# Optimal damping of recipe moves under a quadratic adjustment cost

**Conventions.** Run $t$ is measured, the recipe is then moved, and run $t+1$ follows. The deviation $e_t$ is output minus target. $X_t$ is the total effect on the output of all recipe moves up to and including the one after run $t$, and $v_t=X_t-X_{t-1}$ is the output effect of that one move. A move acts fully on the next run. With the recipe left at its reference the deviation would be the IMA(1,1) disturbance

$$z_{t+1}=z_t+a_{t+1}-\theta a_t,\qquad \lambda=1-\theta,\quad 0<\lambda\le 1,$$

where the shocks $a_t$ are independent with mean zero and variance $\sigma^2$. Hence $e_{t+1}=z_{t+1}+X_t$. The quantity to minimise is the long-run mean of $e_{t+1}^2+Rv_t^2$. Both squares are in output units, so $R\ge 0$ is a pure number.

## Comment 1: which deviation is "predicted"

**Problem.** Find the prediction of $e_{t+1}$ made after run $t$ on the supposition that the recipe stays put, and show how it evolves when the recipe does move.

**Solution.** After run $t$ the terms $z_t$ and $a_t$ are known, while $a_{t+1}$ is independent of the record and has mean zero. The forecast of $z_{t+1}$ is therefore $m_t=z_t-\theta a_t$. Since $z_{t+1}=m_t+a_{t+1}$,

$$m_{t+1}=z_{t+1}-\theta a_{t+1}=m_t+\lambda a_{t+1}.$$

The predicted deviation without a move is $p_t=m_t+X_{t-1}$. Adding the move gives two equations that replace the whole disturbance model:

$$e_{t+1}=p_t+v_t+a_{t+1},\qquad p_{t+1}=p_t+v_t+\lambda a_{t+1}.$$

Let the starting value $p_0$ be known. The first equation then yields each shock from the record, $a_{t+1}=e_{t+1}-p_t-v_t$, and the second yields the next $p$. So $p_t$ is known when $v_t$ is chosen.

The symbol $p_t$ refers to the state before the move. The prediction after the move is $q_t=p_t+v_t$. The fraction $G$ sought below multiplies $p_t$, not the last measured deviation $e_t$.

## Comment 2: why the next run alone gives the wrong fraction

**Problem.** Choose $v$ to minimise the expected cost of the next run alone. Which part of the long-run cost does this leave out?

**Solution.** The shock is independent of $p$ and $v$, so the expected cost is $\sigma^2+(p+v)^2+Rv^2$. Setting its derivative to zero gives $(p+v)+Rv=0$, hence

$$v=-\frac{1}{1+R}\,p .$$

The uncorrected part $q=p+v$ does not disappear after the next run. By Comment 1 it is carried into $p_{t+1}$, where it costs again, either as deviation or as a further move. The one-run calculation assigns no price to this remainder.

## Comment 3: pricing the remainder

**Problem.** Suppose that the future cost, apart from a constant, is $Sp^2$ when the present prediction is $p$. Find the value of $S$ that reproduces itself after one run, and the fraction $G$ that belongs to it.

**Solution.** The expected future cost after the move is $S(q^2+\lambda^2\sigma^2)$. The terms that depend on the move are

$$(1+S)(p+v)^2+Rv^2 .$$

Their minimum lies at

$$v=-Gp,\qquad G=\frac{1+S}{1+S+R}.$$

At this minimum $(1+S)(p+v)=-Rv$, so the terms add up to

$$-Rv(p+v)+Rv^2=-Rvp=RG\,p^2 .$$

Self-reproduction requires $S=RG$. Inserting this into the formula for $G$ gives

$$G(1+RG+R)=1+RG\quad\Longrightarrow\quad RG^2=1-G .$$

For $R>0$ the quadratic $RG^2+G-1$ has roots whose product is $-1/R<0$, so it has one positive root:

$$G=\frac{-1+\sqrt{1+4R}}{2R}=\frac{2}{1+\sqrt{1+4R}} .$$

The second form also covers $R=0$, where $G=1$.

Three consequences follow.

- The disturbance parameter $\lambda$ enters the future cost through the constant $S\lambda^2\sigma^2$ and drops out of the minimisation. It shapes the prediction $p_t$ but not the fraction $G$.
- Written as $G=1/(1+RG)$, the result can be set beside the one-run fraction $1/(1+R)$. For $R>0$ one has $G<1$, so $RG<R$ and $G>1/(1+R)$. Pricing the remainder makes the move bolder.
- For large $R$ the product $\sqrt R\,G$ tends to 1, whereas $\sqrt R/(1+R)$ tends to 0. The two fractions thus fall off with different powers of $R$.

The plot below shows both fractions against $R$ on logarithmic axes; neither depends on $\lambda$ or $\sigma$. They nearly coincide close to 1 when $R$ is small and separate steadily as $R$ grows. At $R=$ 100 the optimal rule still corrects a fraction 0.095 of the predicted deviation, the one-run rule only 0.0099.

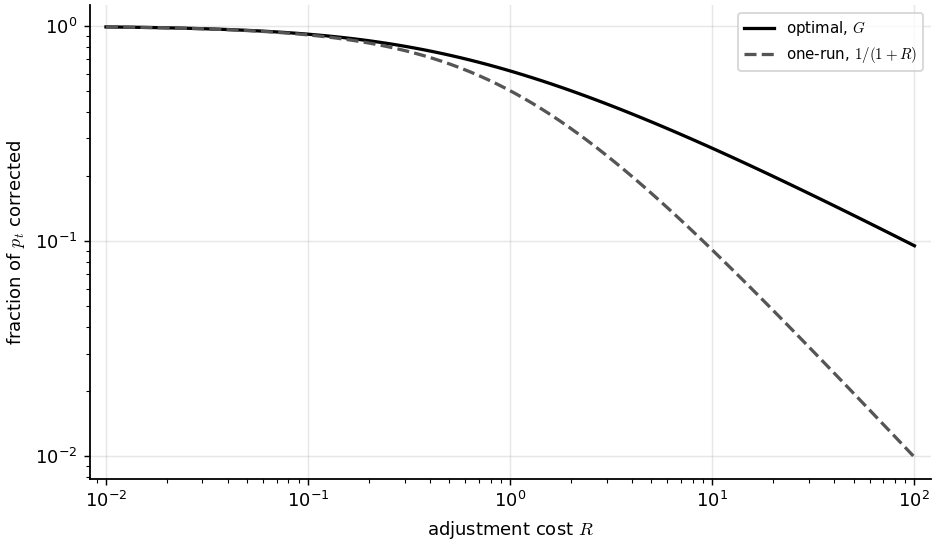

## Comment 4: from a candidate to a proof

**Problem.** Comment 3 assumed a quadratic future cost. Show without that assumption that no rule based on the record, linear or not, has a lower long-run mean cost than $v_t=-Gp_t$.

**Solution.** Put $S=RG=(1-G)/G$. Then $1+S=1/G$ and $1+S+R=1/G^2$. Expanding in $p$ and $v$, with $q=p+v$, gives the identity

$$q^2+Rv^2=\Big(p+\frac{v}{G}\Big)^2+S\,(p^2-q^2).$$

Admit every rule whose moves depend on the record up to run $t$ and have finite mean square. Then $a_{t+1}$ is independent of $q_t$, and Comment 1 gives

$$\mathrm E\,e_{t+1}^2=\mathrm E\,q_t^2+\sigma^2,\qquad \mathrm E\,p_{t+1}^2=\mathrm E\,q_t^2+\lambda^2\sigma^2 .$$

Take expectations in the identity, replace $\mathrm E\,q_t^2$ in its last bracket by $\mathrm E\,p_{t+1}^2-\lambda^2\sigma^2$, and average over $t=0,\dots,n-1$. The differences telescope, and the mean cost is

$$J_n=\sigma^2(1+\lambda^2S)+\frac1n\sum_{t=0}^{n-1}\mathrm E\Big(p_t+\frac{v_t}{G}\Big)^2+\frac{S}{n}\big(p_0^2-\mathrm E\,p_n^2\big).$$

The last term could be negative, so it needs an argument. Define the long-run mean $J$ as the upper limit of $J_n$. If $J$ is infinite, the rule is no competitor. If $J$ is finite, $\mathrm E\,q_t^2$ cannot exceed $J+1$ for all late $t$, because the upper limit would then be at least $J+1$. Hence $\mathrm E\,p_n^2\le J+1+\lambda^2\sigma^2$ for infinitely many $n$. Along these $n$ the last term tends to zero, and the sum of squares is not negative. Therefore

$$J\ \ge\ \sigma^2(1+\lambda^2RG).$$

The rule $v_t=-Gp_t$ makes every square in the sum zero. Under it $p_{t+1}=(1-G)p_t+\lambda a_{t+1}$ with $0\le 1-G<1$, so $\mathrm E\,p_n^2$ stays bounded and the last term vanishes. The bound is attained.

## Comment 5: what damping buys and what it costs

**Problem.** Let the rule be $v_t=-gp_t$ with any fixed fraction $0<g<2$. Find the stationary mean squares of deviation and move, and recover $G$ from them.

**Solution.** From $p_{t+1}=(1-g)p_t+\lambda a_{t+1}$ the stationary mean square of $p$ satisfies $P=(1-g)^2P+\lambda^2\sigma^2$, so $P=\lambda^2\sigma^2/[g(2-g)]$. With $e_{t+1}=(1-g)p_t+a_{t+1}$,

$$\mathrm E\,e^2=\sigma^2\left[1+\frac{\lambda^2(1-g)^2}{g(2-g)}\right],\qquad \mathrm E\,v^2=\frac{\lambda^2\sigma^2\,g}{2-g}.$$

The cost is $\sigma^2+\lambda^2\sigma^2f(g)$ with

$$f(g)=\frac{(1-g)^2+Rg^2}{g(2-g)},\qquad f'(g)=\frac{2\,(Rg^2+g-1)}{g^2(2-g)^2}.$$

The derivative changes from negative to positive where $Rg^2=1-g$, which is $g=G$.

Near $g=1$ the trade is lopsided. The extra deviation is proportional to $(1-g)^2$, while $\mathrm E\,v^2$ has the nonzero slope $2\lambda^2\sigma^2$ there. A small amount of damping thus saves movement to first order and costs deviation to second order.

## Comment 6: the rule in terms of readings

**Problem.** Express the optimal move through the latest reading $e_t$ and the previous move. What changes if the term with the previous move is dropped?

**Solution.** The prediction after the previous move was $q_{t-1}=(1-G)p_{t-1}$, and $v_{t-1}=-Gp_{t-1}$. Hence $q_{t-1}=-\frac{1-G}{G}v_{t-1}$. The shock is $a_t=e_t-q_{t-1}$, so

$$p_t=q_{t-1}+\lambda a_t=\lambda e_t+(1-\lambda)q_{t-1}.$$

Multiplication by $-G$ gives

$$v_t=-\lambda G\,e_t+(1-\lambda)(1-G)\,v_{t-1}.$$

The second term continues part of the previous move, which was deliberately left incomplete.

Without it the rule is $v_t=-ke_t$ with $k=\lambda G$. Subtracting successive deviations gives

$$e_{t+1}=(1-k)e_t+a_{t+1}-(1-\lambda)a_t .$$

Square this, use $\mathrm E\,e_ta_t=\sigma^2$, and solve for the stationary mean square:

$$\mathrm E\,e^2=\sigma^2\left[1+\frac{(\lambda-k)^2}{k(2-k)}\right],\qquad \mathrm E\,v^2=k^2\,\mathrm E\,e^2 .$$

By Comment 4 the cost of this shortened rule cannot lie below the optimum.

## Comment 7: exposure dose and resist profile

**Problem.** A model lithography step controls the bottom width of a resist line through the exposure dose. A relative dose change $\delta$ lowers the width by $b_w\delta$ and the taper, defined as bottom width minus top width, by $b_\tau\delta$. The following etch is set for the previous taper, so the loss per run is (width deviation)$^2$ + $w\,$(taper change due to dose)$^2$. The assumed parameters are $b_w=$ 120 nm, $b_\tau=$ 60 nm, $w=$ 3, $\lambda=$ 0.4 and $\sigma=$ 0.8 nm. Find $R$ and $G$. Then find the next dose move when the last line was 1.5 nm too wide and the previous move, made by the optimal rule, raised the dose by 0.5 percent of nominal.

**Solution.** The output effect of a dose move is $v=-b_w\delta$, and the taper changes by $-b_\tau\delta=(b_\tau/b_w)v$. The profile penalty is thus a quadratic adjustment cost with

$$R=w\,\frac{b_\tau^2}{b_w^2},$$

which equals 0.750. The optimal fraction is $G=2/(1+\sqrt{1+4R})=$ 0.667. The one-run fraction of Comment 2 would be 0.571.

The previous dose move had the output effect $v_{t-1}=$ −0.600 nm. It left a predicted deviation of 0.300 nm. With the new reading the prediction becomes $p_t=$ 0.780 nm. The move should therefore shift the width by $v_t=-Gp_t=$ −0.520 nm, and the formula of Comment 6 gives the same value. The dose rises by $-v_t/b_w$, which is 0.433 percent of nominal, and the taper falls by 0.260 nm.

The stationary formulas of Comments 5 and 6 compare four rules in this model:

| Rule | rms width deviation (nm) | rms dose move (percent) | mean loss (nm²) |
|---|---|---|---|
| full correction, $g=1$ | 0.8000 | 0.2667 | 0.7168 |
| one-run fraction, $g=1/(1+R)$ | 0.8143 | 0.1687 | 0.6938 |
| previous move ignored, $k=\lambda G$ | 0.8152 | 0.1812 | 0.7001 |
| optimal, $g=G$ | 0.8080 | 0.1886 | 0.6912 |

The optimal rule has the lowest mean loss of the four. Relative to full correction it multiplies the mean square dose move, and with it the mean square taper change, by 0.500. In exchange the mean square width deviation rises by 2 percent.